# The Arthurs–Kelly bound and the calibration of a heterodyne receiver

A heterodyne receiver returns two numbers for each pulse of a microwave mode, one for each of two noncommuting quadratures. We derive the least noise that such a joint measurement must add and the outcome distribution of a receiver that reaches this limit. We then infer the noise of a receiver from its output variances and find how well the data fix its distance from the limit.

## The bound

A mode of angular frequency $\omega$ and impedance $Z_0$ has flux $\Phi$ and charge $q$ with $[\Phi,q]=i\hbar$. We use the quadratures $x=\Phi/\sqrt{\hbar Z_0}$ and $p=q\sqrt{Z_0/\hbar}$. Then $[x,p]=i$, the annihilation operator is $a=(x+ip)/\sqrt2$, and each quadrature has variance $1/2$ in the vacuum. The symbol $\Delta$ denotes a standard deviation, and all second moments are taken to be finite.

The measurement satisfies three premises.

1. Signal and apparatus start in a product state $\rho\otimes\sigma$, with $\sigma$ independent of $\rho$.
2. The pointers $X$ and $P$, self-adjoint Heisenberg operators at the time of readout, commute and so have a joint distribution.
3. The measurement is unbiased: $\langle X\rangle=\langle x\rangle$ and $\langle P\rangle=\langle p\rangle$ for every $\rho$, where $x$ and $p$ refer to the incoming signal.

Define the noise operators by

$$X=x+N_x,\qquad P=p+N_p .$$

Premise 3 says that the signal operator $\mathrm{Tr}_A(\sigma N_x)$, a partial trace over the apparatus, has zero expectation in every state. It therefore vanishes, and so does $\mathrm{Tr}_A(\sigma N_p)$. For any signal operator $O$ it follows that $\langle ON_x\rangle=\mathrm{Tr}[\rho\,O\,\mathrm{Tr}_A(\sigma N_x)]=0$, and likewise for the opposite order and for $N_p$. In the expectation of

$$0=[X,P]=i+[x,N_p]+[N_x,p]+[N_x,N_p]$$

the two middle terms drop out, leaving $\langle[N_x,N_p]\rangle=-i$. Write $u=\Delta N_x^2$, $v=\Delta N_p^2$ and $\nu=\sqrt{uv}$. Robertson's inequality, $\Delta A\,\Delta B\ge\tfrac12|\langle[A,B]\rangle|$, gives

$$\nu=\Delta N_x\,\Delta N_p\ge\tfrac12 . \tag{1}$$

Signal and noise are uncorrelated by the same argument, so $\Delta X^2=\Delta x^2+u$ and $\Delta P^2=\Delta p^2+v$. The product of these variances is

$$\Delta X^2\Delta P^2=(\Delta x\,\Delta p+\nu)^2+\left(\Delta x\sqrt v-\Delta p\sqrt u\right)^2 . \tag{2}$$

With $\Delta x\,\Delta p\ge1/2$ we obtain the Arthurs–Kelly bound

$$\Delta X\,\Delta P\ge\tfrac12+\nu\ge1 . \tag{3}$$

In units of flux times charge, the noise product is at least $\hbar/2$ and the product of the outcome spreads is at least $\hbar$. By (2), reaching $\Delta X\,\Delta P=1$ requires $\nu=1/2$ and a minimum-uncertainty signal whose shape matches the noise, $\Delta x/\Delta p=\sqrt{u/v}$.

## The amplifier as a joint measurement

We model a phase-preserving Josephson amplifier as a lossless linear device with a classical pump and power gain $G>1$. It couples the signal to an idler mode $c$, which enters through a separate port, and emits

$$b=\sqrt G\,a+\sqrt{G-1}\,c^\dagger .$$

The detection stage divides $b$ on a balanced splitter whose other input is a mode $h$, and reads the $x$ quadrature of one output and the $p$ quadrature of the other. Up to a constant factor the readings are $x_b+x_h$ and $p_b-p_h$, the quadratures of $b+h^\dagger$. We take $c$ and $h$ to be independent and of zero mean, with $h$ in a thermal state. Division by $\sqrt G$ makes the readings unbiased:

$$\frac{X+iP}{\sqrt2}=a+d^\dagger,\qquad d=\sqrt{1-\frac1G}\;c+\frac{h}{\sqrt G} . \tag{4}$$

Since $[d,d^\dagger]=1$, the whole apparatus acts through a single pointer mode $d$, with $N_x=x_d$ and $N_p=-p_d$. Thus $[N_x,N_p]=-i$ and $[X,P]=0$, and the three premises hold. The variances $u$ and $v$ are those of the pointer state and do not depend on the signal.

The joint eigenfunctions of $X=x+x_d$ and $P=p-p_d$, normalised to delta functions, are $(2\pi)^{-1/2}e^{iPx}\,\delta(x+x_d-X)$, where $X$ and $P$ now denote eigenvalues. Projecting a product wave function $\psi(x)\varphi(x_d)$ on them gives the outcome density

$$w(X,P)=\frac1{2\pi}\left|\int dx\,e^{-iPx}\,\varphi(X-x)\,\psi(x)\right|^2 . \tag{5}$$

To find the pointer states that saturate (1), define the squeezing parameter $r$ by

$$u=\nu e^{-2r},\qquad v=\nu e^{2r},\qquad r=\tfrac14\ln\frac vu , \tag{6}$$

and put $\kappa=e^{-2r}$. For any pointer state of zero mean, pure or mixed,

$$\langle(x_d-i\kappa p_d)(x_d+i\kappa p_d)\rangle=u+\kappa^2v-\kappa=2\kappa\left(\nu-\tfrac12\right).$$

If $\nu=1/2$, the state is therefore annihilated by $x_d+i\kappa p_d=x_d+\kappa\,\partial/\partial x_d$. This first-order equation has one normalised solution up to a phase, the squeezed vacuum $\varphi(x_d)=(\pi\kappa)^{-1/4}e^{-x_d^2/2\kappa}$. The function $e^{iPx}\varphi(X-x)$ is then the wave function of a squeezed coherent state $|X,P;r\rangle$ centred at $(X,P)$. Equation (5), extended to mixed signals by linearity, becomes

$$w(X,P)=Q_r(X,P)=\frac1{2\pi}\langle X,P;r|\rho|X,P;r\rangle . \tag{7}$$

The optimal outcome distribution is the Husimi function whose squeezing is that of the pointer. For a vacuum signal the integral in (5) gives a Gaussian with variances $(1+e^{-2r})/2$ and $(1+e^{2r})/2$, so that $\Delta X\,\Delta P=\cosh r$.

Now let the pointer be Gaussian with $\nu>1/2$ and no covariance between $x_d$ and $p_d$. A Gaussian state is fixed by its first and second moments, so this one equals the squeezed vacuum displaced at random, with Gaussian displacements of variances $(\nu-\tfrac12)e^{-2r}$ in $x_d$ and $(\nu-\tfrac12)e^{2r}$ in $p_d$. A displacement of the pointer shifts the outcome. Hence $w$ is $Q_r$ convolved with a Gaussian of these two variances, and the pair $(\nu,r)$ determines the outcome distribution for every signal.

## The data and the problem

A matched load at temperature $T$ feeds the signal port and prepares a thermal state, in which both quadratures have the variance

$$s=\bar n+\tfrac12=\tfrac12\coth\theta,\qquad \theta=\frac{\hbar\omega}{2k_BT},$$

with $\bar n$ the Bose occupation. The receiver records the voltages $\sqrt{K_x}\,X$ and $\sqrt{K_p}\,P$. The scale factors $K_x$ and $K_p$ are unknown. We assume that the pointer state is Gaussian and that neither it nor the scale factors change with $T$.

The following data were made up for this exercise and are rounded as readings would be. The mode frequency is $\omega/2\pi=$ 6 GHz. Each entry is the mean square of $M=$ 200000 independent voltage samples of zero mean.

| Run $j$ | $T_j$ (mK) | $y_{xj}$ (mV²) | $y_{pj}$ (mV²) |
|---|---|---|---|
| 1 | 40 | 10.78 | 17.09 |
| 2 | 600 | 31.02 | 36.31 |

The two voltages are given as uncorrelated. A thermal signal has no covariance between $x$ and $p$, so the pointer has none either. The thermometer has a scale error common to both runs: the true temperatures are $1+\epsilon$ times the readings, where $\epsilon$ has zero mean and standard deviation $\tau=$ 1%.

The problem is to find $K_x$, $K_p$, $\nu$ and $r$ with their errors, and to decide whether this receiver reaches the bound (1).

## Inversion

The additivity of signal and noise variances gives the forward model

$$y_{xj}=K_x(s_j+u),\qquad y_{pj}=K_p(s_j+v). \tag{8}$$

A single run cannot separate the scale from the noise. With two runs the ratio $Y_x=y_{x2}/y_{x1}=(s_2+u)/(s_1+u)$ eliminates the scale, and

$$u=\frac{s_2-Y_xs_1}{Y_x-1},\qquad K_x=\frac{y_{x2}-y_{x1}}{s_2-s_1}. \tag{9}$$

The same formulas with $Y_p=y_{p2}/y_{p1}$ give $v$ and $K_p$.

The load variances are $s_1=$ 0.5007 and $s_2=$ 2.1235, and the ratios are $Y_x=$ 2.878 and $Y_p=$ 2.125. Equation (9) yields $u=$ 0.364 and $v=$ 0.942, from which $\nu=$ 0.585 and $r=$ 0.238. The product of the outcome spreads in the cold run is

$$W=\sqrt{(s_1+u)(s_1+v)},$$

which evaluates to 1.117.

## How the errors carry through

We work to first order in the errors and keep two sources, finite sampling and the thermometer scale.

The square of a zero-mean Gaussian variable of variance $y$ has variance $2y^2$. Each table entry therefore has relative variance $2/M$. The runs are independent, and so are the two channels, because they are jointly Gaussian and uncorrelated. It follows that $\ln Y_x$ and $\ln Y_p$ have independent errors, each of variance $4/M$.

The thermometer error changes the load variances by

$$\delta s_j=t_j\,\epsilon,\qquad t_j=\left.T\frac{ds}{dT}\right|_{T_j}=\frac{\theta_j}{2\sinh^2\theta_j},$$

with $t_1=$ 0.00539 and $t_2=$ 2.04. Varying $\ln Y_x=\ln(s_2+u)-\ln(s_1+u)$ gives

$$\delta\ln Y_x=\frac{\delta s_2+\delta u}{s_2+u}-\frac{\delta s_1+\delta u}{s_1+u}.$$

Solving for $\delta u$, we find

$$\delta u=-A_u\,\delta\ln Y_x+B_u\,\epsilon , \tag{10}$$

$$A_u=\frac{(s_1+u)(s_2+u)}{s_2-s_1},\qquad B_u=\frac{(s_1+u)\,t_2-(s_2+u)\,t_1}{s_2-s_1}.$$

Replacing $u$ by $v$ and $Y_x$ by $Y_p$ gives $\delta v$. The coefficients are $A_u=$ 1.32, $A_v=$ 2.73, $B_u=$ 1.08 and $B_v=$ 1.81.

The same $\epsilon$ enters both channels, so the errors of $u$ and $v$ have the covariance $B_uB_v\tau^2$. From (6),

$$\frac{\delta\nu}{\nu}=\frac12\left(\frac{\delta u}{u}+\frac{\delta v}{v}\right),\qquad \delta r=\frac14\left(\frac{\delta v}{v}-\frac{\delta u}{u}\right).$$

Inserting (10) and collecting the terms in $\epsilon$ before squaring gives the squared standard errors

$$\sigma_\nu^2=\frac{\nu^2}{4}\left[\frac4M\left(\frac{A_u^2}{u^2}+\frac{A_v^2}{v^2}\right)+\tau^2\left(\frac{B_u}{u}+\frac{B_v}{v}\right)^2\right], \tag{11}$$

$$\sigma_r^2=\frac1{16}\left[\frac4M\left(\frac{A_u^2}{u^2}+\frac{A_v^2}{v^2}\right)+\tau^2\left(\frac{B_v}{v}-\frac{B_u}{u}\right)^2\right]. \tag{12}$$

Both $B_u$ and $B_v$ are positive, so the two thermometer terms add in $\nu$ and partly cancel in $r$. For the scale factors and the spread product the variations are

$$\frac{\delta K_x}{K_x}=\frac{\delta y_{x2}-\delta y_{x1}}{y_{x2}-y_{x1}}-\frac{t_2-t_1}{s_2-s_1}\,\epsilon,\qquad \frac{\delta W}{W}=\frac12\left(\frac{\delta u+\delta s_1}{s_1+u}+\frac{\delta v+\delta s_1}{s_1+v}\right),$$

and likewise for $K_p$. In the table, the total error is the sum in quadrature of the two preceding columns.

| Quantity | Value | Sampling error | Shift for $\epsilon=+\tau$ | Total error |
|---|---|---|---|---|
| $K_x$ (mV²) | 12.47 | 0.06 | -0.16 | 0.17 |
| $K_p$ (mV²) | 11.84 | 0.08 | -0.15 | 0.17 |
| $u$ | 0.364 | 0.006 | 0.011 | 0.012 |
| $v$ | 0.942 | 0.012 | 0.018 | 0.022 |
| $\nu$ | 0.585 | 0.006 | 0.014 | 0.016 |
| $r$ | 0.238 | 0.005 | -0.003 | 0.006 |
| $W$ | 1.117 | 0.006 | 0.014 | 0.015 |

Sampling is the larger source of error in $r$, and the thermometer is the larger source in $\nu$. The two terms of (11) are equal at $M=$ 3.6 × 10⁴, and no number of samples brings $\sigma_\nu$ below 0.014. The benefit of a hotter load is limited as well. Since

$$A_u=(s_1+u)\left(1+\frac{s_1+u}{s_2-s_1}\right),$$

the sampling error of $u$ stays above $2(s_1+u)/\sqrt M$ however large $s_2$ is made.

## What the data establish

The noise product exceeds $1/2$ by 0.085, which is 5.5 standard errors. Within the model, the receiver obeys (1) and does not saturate it. We can also ask what thermometer error would reconcile the readings with an optimal receiver. Multiplying both temperatures by a factor $\lambda$ and solving $uv=1/4$ with (9), without linearising, gives $\lambda=$ 0.941. This is a scale error of 5.9 times $\tau$.

How strongly does the distance from the bound depend on the thermometer? The plot shows the noise product inferred from (9) against $\lambda$, with the mean-square voltages held at their tabulated values, between two curves displaced by the sampling error at $\lambda=1$, ±0.006. The product falls almost linearly from 0.585 at $\lambda=1$, by about 0.014 for each step of $\tau$, and meets the bound only at $\lambda=$ 0.941, a crossing that the sampling error shifts little.

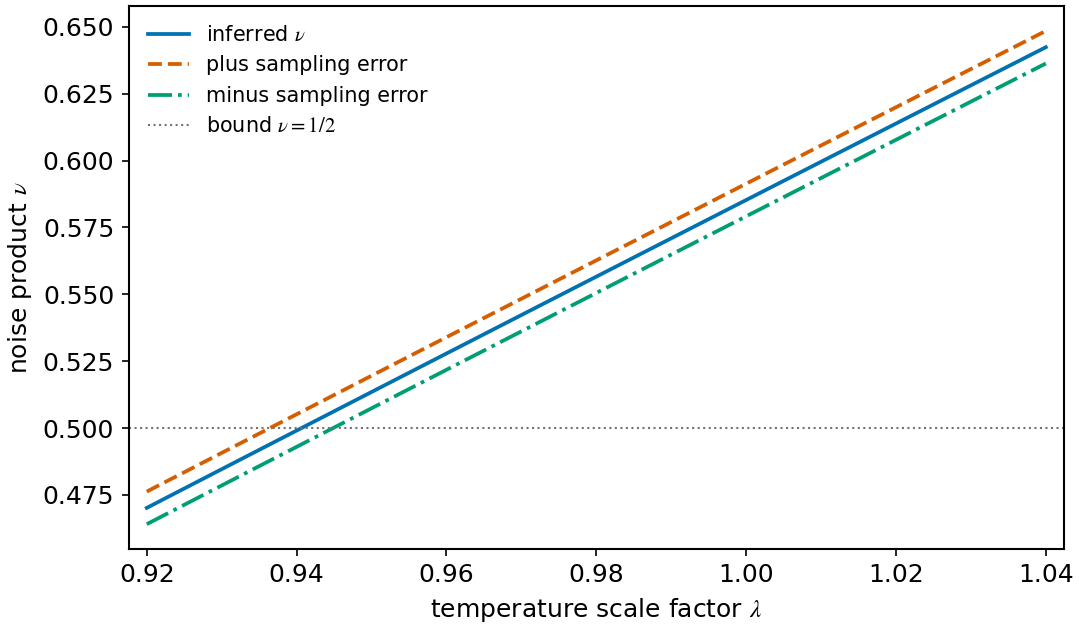

The noise variance $u$ lies below the vacuum value $1/2$ by 11 standard errors. This is compatible with (1), which constrains the product $uv$. By (4),

$$u=\left(1-\frac1G\right)\Delta x_c^2+\frac1G\,\Delta x_h^2$$

is a weighted mean, and the thermal mode has $\Delta x_h^2\ge1/2$. Therefore $\Delta x_c^2<u<1/2$: the idler enters in a squeezed state, whatever the gain. The gain itself is not determined by these data, because (8) depends on it through the scale factors and the pointer variances alone.

The cold run has $W>1$, as (3) demands. By (2), the smallest spread product that this receiver can show is $\tfrac12+\nu=$ 1.085 ± 0.016, reached for a pure squeezed signal with $\Delta x^2=e^{-2r}/2=$ 0.311. For an arbitrary signal, the inferred outcome distribution is the Husimi function (7) with $r=$ 0.238, convolved with a Gaussian of variance 0.053 in $X$ and 0.14 in $P$.